ELECTROTHERMAL STABILITY LIMITS OF A THRESHOLD SWITCH WITH LOAD AND CAPACITANCE

1. Result

A switch has a conductance G(T) that rises with its temperature T. It is fed through a series load RL, and a capacitance C lies in parallel with it. Let V be the voltage across the switch at an operating point, Rth its thermal resistance, τ its thermal time constant, G′ = dG/dT, and

b = Rth G′ V²

the loop gain of the self-heating. For b > 1 the operating point is stable if both of these hold:

RL > (1/G) (b − 1)/(b + 1)    (load limit)

C < τ (G + 1/RL)/(b − 1)    (capacitance limit)

If either inequality is strictly reversed, the point is unstable. The sections below derive both limits, combine them, and apply them to a model selector on a bit line.

2. Premises and conventions

(a) The active volume has one temperature T, a constant heat capacity Cth, and a constant thermal resistance Rth to surroundings at the fixed temperature T₀. No latent heat is exchanged.

(b) The current through the switch is I = G(T) V. The conductance depends on T alone, is positive, and has a continuous, positive derivative G′.

(c) An ideal source of constant voltage Vs feeds the switch through RL. The capacitance C is connected across the switch, on the switch side of the load.

(d) Vs, RL, C, Rth and Cth are positive. The thermal time constant is τ = Rth Cth, and g = 1/RL denotes the load conductance.

"Stable" means asymptotically stable: a sufficiently small disturbance of T and V dies out.

Joule heat minus heat loss changes the stored heat. Load current minus switch current charges the capacitance. Hence

Cth dT/dt = G(T) V² − (T − T₀)/Rth    (1)

C dV/dt = (Vs − V)/RL − G(T) V    (2)

3. The operating point

At an operating point both time derivatives vanish. With ΔT = T − T₀, equations (1) and (2) give

ΔT = Rth G V²    (3)

Vs = V (1 + RL G)    (4)

The capacitance is absent from both equations. It therefore cannot move an operating point, although it can change its stability.

Equation (3) gives the loop gain a second form. Replacing Rth V² by ΔT/G in the definition of b yields

b = ΔT G′/G    (5)

The name "loop gain" follows from (1). At fixed V, a temperature rise δT raises the Joule power by G′V² δT. Multiplied by Rth, this power would sustain a temperature rise b δT. For b > 1 the extra heating exceeds the extra loss, so at fixed voltage the disturbance grows.

4. Linearisation

From here on G, G′, V, ΔT and b denote values at the operating point. Write the disturbed temperature as T + ΔT u and the disturbed voltage as V (1 + w), where u and w are small and have no unit.

To first order, the Joule heat changes by G′V² ΔT u + 2GV² w, and the heat loss changes by ΔT u/Rth. Equation (1) becomes

Cth ΔT du/dt = G′V² ΔT u + 2GV² w − ΔT u/Rth

Divide by Cth ΔT. The first coefficient is G′V²/Cth = b/τ. By (3), the second is 2GV²/(Cth ΔT) = 2/τ. The third is 1/τ. Therefore

du/dt = [(b − 1) u + 2w]/τ    (6)

To first order, the load current changes by −gV w, and the switch current changes by GV w + G′V ΔT u. Equation (2) becomes

C V dw/dt = −(G + g) V w − G′V ΔT u

Divide by CV and use G′ΔT = bG from (5):

dw/dt = −[bG u + (G + g) w]/C    (7)

The matrix of the linear system (6), (7) has the rows

first row:  (b − 1)/τ ,  2/τ
second row:  −bG/C ,  −(G + g)/C

Its trace S and determinant D are

S = (b − 1)/τ − (G + g)/C    (8)

D = [2bG − (b − 1)(G + g)]/(τC)

Collecting the terms in G gives 2b − (b − 1) = b + 1, so

D = [(b + 1) G − (b − 1) g]/(τC)    (9)

5. The criterion for two variables

The eigenvalues λ₁ and λ₂ solve λ² − Sλ + D = 0, so that λ₁ + λ₂ = S and λ₁λ₂ = D.

Suppose S < 0 and D > 0. If the eigenvalues are real, their positive product gives them the same sign, and their negative sum makes both negative. If they are complex, they are conjugates with the common real part S/2 < 0. In both cases all disturbances of the linear system decay.

Suppose instead D < 0. The eigenvalues are then real with opposite signs, so one is positive. Suppose S > 0. The sum of the real parts is then positive, so at least one real part is positive.

Lyapunov's indirect method carries these statements over to equations (1) and (2), whose right-hand sides are continuously differentiable by premise (b). If all eigenvalues have negative real parts, the operating point is asymptotically stable. If one has a positive real part, it is unstable. If one limit holds with equality and the other is not strictly reversed, an eigenvalue has zero real part, and the linear test then does not establish stability.

For 0 < b ≤ 1, equation (8) gives S < 0 and equation (9) gives D > 0 for every positive RL and C. Such a point is stable without further conditions. The two limits concern b > 1.

6. The load limit

By (9), D > 0 means (b + 1) G > (b − 1)/RL. Both RL and (b + 1) G are positive, so this is equivalent to

RL > (1/G)(b − 1)/(b + 1)    (10)

The right-hand side is the magnitude of the slope of the static voltage-current curve. To show this, use T as the parameter along the curve. Equation (3) and I = GV give

V² = ΔT/(Rth G),  I² = ΔT G/Rth

Take logarithms, differentiate with respect to T, and insert (5):

(1/V) dV/dT = (1 − b)/(2ΔT)
(1/I) dI/dT = (1 + b)/(2ΔT)

Dividing the first line by the second, with V/I = 1/G, gives

dV/dI = (1/G)(1 − b)/(1 + b)    (11)

The current rises along the curve as T rises. The voltage rises while b < 1 and falls while b > 1. A crossing from b < 1 to b > 1 is thus a local maximum of the voltage, here called the turnover. Where b > 1, the differential resistance is negative, and (10) requires the load resistance to exceed its magnitude.

If (10) is strictly reversed, D is negative for every C. One eigenvalue is then real and positive, and reducing the capacitance cannot restore stability.

7. The capacitance limit

By (8), S < 0 means (G + g)/C > (b − 1)/τ. For b > 1 this is equivalent to

C < τ (G + 1/RL)/(b − 1)    (12)

Two times are being compared. At fixed voltage, (6) with w = 0 lets the temperature disturbance grow as exp[(b − 1)t/τ], with growth time τ/(b − 1). At fixed temperature, (7) with u = 0 lets the voltage disturbance decay with the time C/(G + g). Condition (12) says that the electrical decay time must be shorter than the thermal growth time.

Exactly at the capacitance limit, with (10) satisfied, S = 0 and D > 0. The eigenvalues are ±iω with ω² = D. Inserting C = τ(G + g)/(b − 1) into D gives

ω² = [(b − 1)/τ²] [2bG/(G + g) − (b − 1)]    (13)

For C slightly above the limit, continuity keeps the pair complex while its real part becomes positive. The linearised disturbance is then a growing oscillation.

8. The same polynomial from the admittance

A second route gives the same polynomial. Let all disturbances vary as exp(st). Equation (6) becomes (sτ + 1 − b) u = 2w. By section 4, the relative change of the switch current is w + bu. The small-signal admittance of the switch is therefore

Y(s) = G [1 + 2b/(sτ + 1 − b)] = G (sτ + 1 + b)/(sτ + 1 − b)    (14)

At s = 0 this is the reciprocal of (11), which is negative for b > 1. For large |s| it tends to G, because the temperature no longer follows the voltage.

With Vs constant, the small-signal currents at the switch node sum to zero: Y(s) + g + sC = 0. Multiplication by sτ + 1 − b gives

τC s² + [τ(G + g) − (b − 1)C] s + (b + 1)G − (b − 1)g = 0

Division by τC reproduces s² − Ss + D = 0 with (8) and (9).

9. Both limits together

The load limit demands a large RL. The capacitance limit becomes tighter as RL grows, because 1/RL falls. The two can therefore conflict.

Condition (10) is the same as 1/RL < G (b + 1)/(b − 1). Adding G to both sides gives

G + 1/RL < 2bG/(b − 1)

Inserting this into (12) shows that every point with b > 1 that meets both limits satisfies

C < Cceil = 2bGτ/(b − 1)²    (15)

If C > Cceil, every load resistance strictly reverses at least one of the limits, so none stabilises the point. If C < Cceil, a suitable load exists: as RL approaches the load limit from above, the right-hand side of (12) approaches Cceil continuously and eventually exceeds C.

The usable loads follow in two cases.

• C ≤ τG/(b − 1): condition (12) holds for every finite RL, so (10) is the remaining condition.

• τG/(b − 1) < C < Cceil: there is also an upper bound, RL < 1/[(b − 1)C/τ − G].

10. Loop gain for an activated conductance

Let G(T) = G₀ exp(−Ea/kT), with constant G₀, activation energy Ea and Boltzmann constant k. Then G′/G = Ea/(kT²), and (5) gives

b = Ea (T − T₀)/(kT²)    (16)

Set θ = Ea/k. The condition b > 1 reads T² − θT + θT₀ < 0. For θ > 4T₀ it holds between the two roots of the quadratic. The lower root is

T₁ = (θ/2)[1 − √(1 − 4T₀/θ)]    (17)

As T rises through T₁, b rises through 1, so T₁ is the temperature of the turnover.

11. Numerical illustration: a model Si-Te selector on a bit line

The bit line has a capacitance of 100 fF, and the surroundings are at 300 K. The selector is a model device with the activated conductance of section 10. Its parameters are assumed, so the results belong to the model and are not measured properties of Si-Te:

• activation energy Ea = 0.3 eV (assumed)
• thermal resistance Rth = 5 K/µW (assumed)
• heat capacity Cth = 2 × 10⁻¹⁷ J/K (assumed)
• operating temperature T = 400 K (assumed)
• conductance at that temperature G = 20 µS (assumed)
• series load RL = 50 kΩ (assumed)

Operating point. The temperature rise is ΔT = 100 K. Equation (3) gives V = 1 V, so the current is 20 µA. Equation (4) gives the supply voltage Vs = 2 V. By (17), the turnover lies at T₁ = 332 K, where (3) gives a switch voltage of 1.38 V. The operating point is hotter and has a lower voltage, so it lies beyond the turnover. Its loop gain from (16) is b = 2.18.

Load limit. Condition (10) requires RL > 18.5 kΩ. The chosen load satisfies it.

Capacitance limit. The thermal time constant is τ = Rth Cth = 0.100 ns. With the chosen load, (12) requires C < 3.40 fF. The bit line exceeds this limit, so the operating point is unstable.

Can another load help? Equation (15) gives Cceil = 6.29 fF, which is also below the bit-line capacitance. No series load stabilises this point while the whole bit line lies in parallel with the selector. At the same G and b, (15) would require a thermal time constant above 1.59 ns for a suitable load to exist.

Growth of a disturbance. With the bit line in parallel, both eigenvalues are real and positive. Their growth times 1/λ are 0.0910 ns and 2.75 ns. The linearised disturbance therefore grows without oscillating.

Moving the load. Now place the same load between the bit line and the selector, and let an ideal source hold the bit line at Vs. The bit-line capacitance is then on the source side of the load and drops out of (2). Let the node between load and selector have an assumed capacitance of 2 fF. The operating point is unchanged, and this smaller capacitance satisfies (12). The eigenvalues are now complex with a negative real part. A disturbance decays with the time constant 0.243 ns while oscillating with a period of 0.464 ns.

In this model, the position of the load decides whether the same operating point is stable: the capacitance that enters the limit is the capacitance on the switch side of the load.

The capacitances of the bit line and of the local node are compared with the capacitance limit (12) as RL varies, with G = 20 µS, b = 2.18 and τ = 0.100 ns held fixed. Stable points lie to the right of the load limit and below the curve. The bit line lies above the curve at every load in this range, whereas the local node lies below it from the load limit up to RL = 284 kΩ.

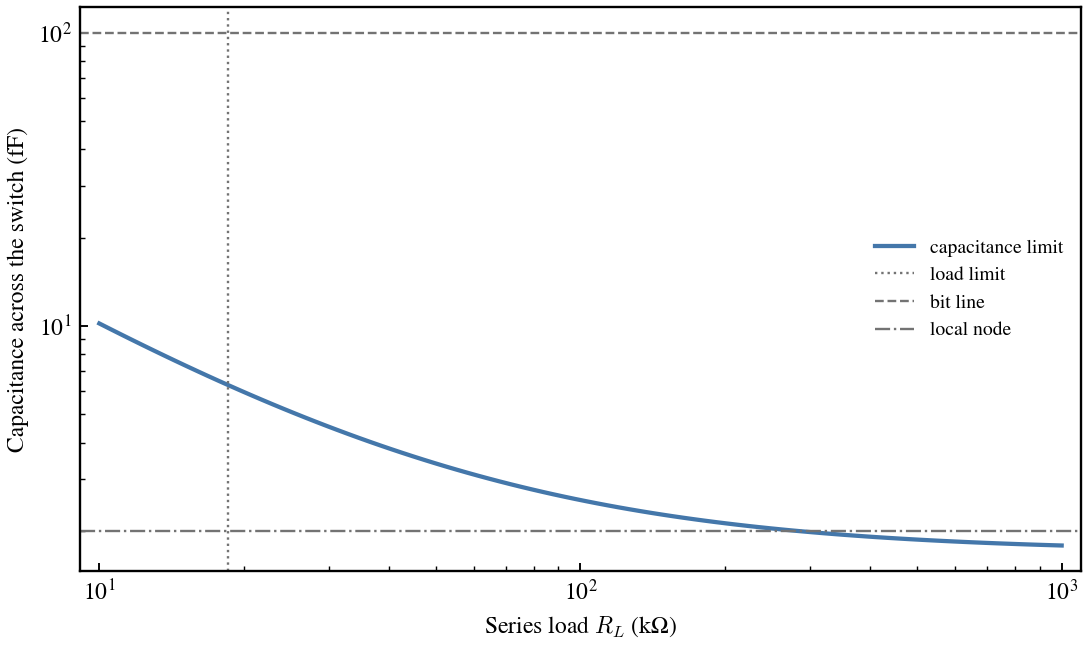

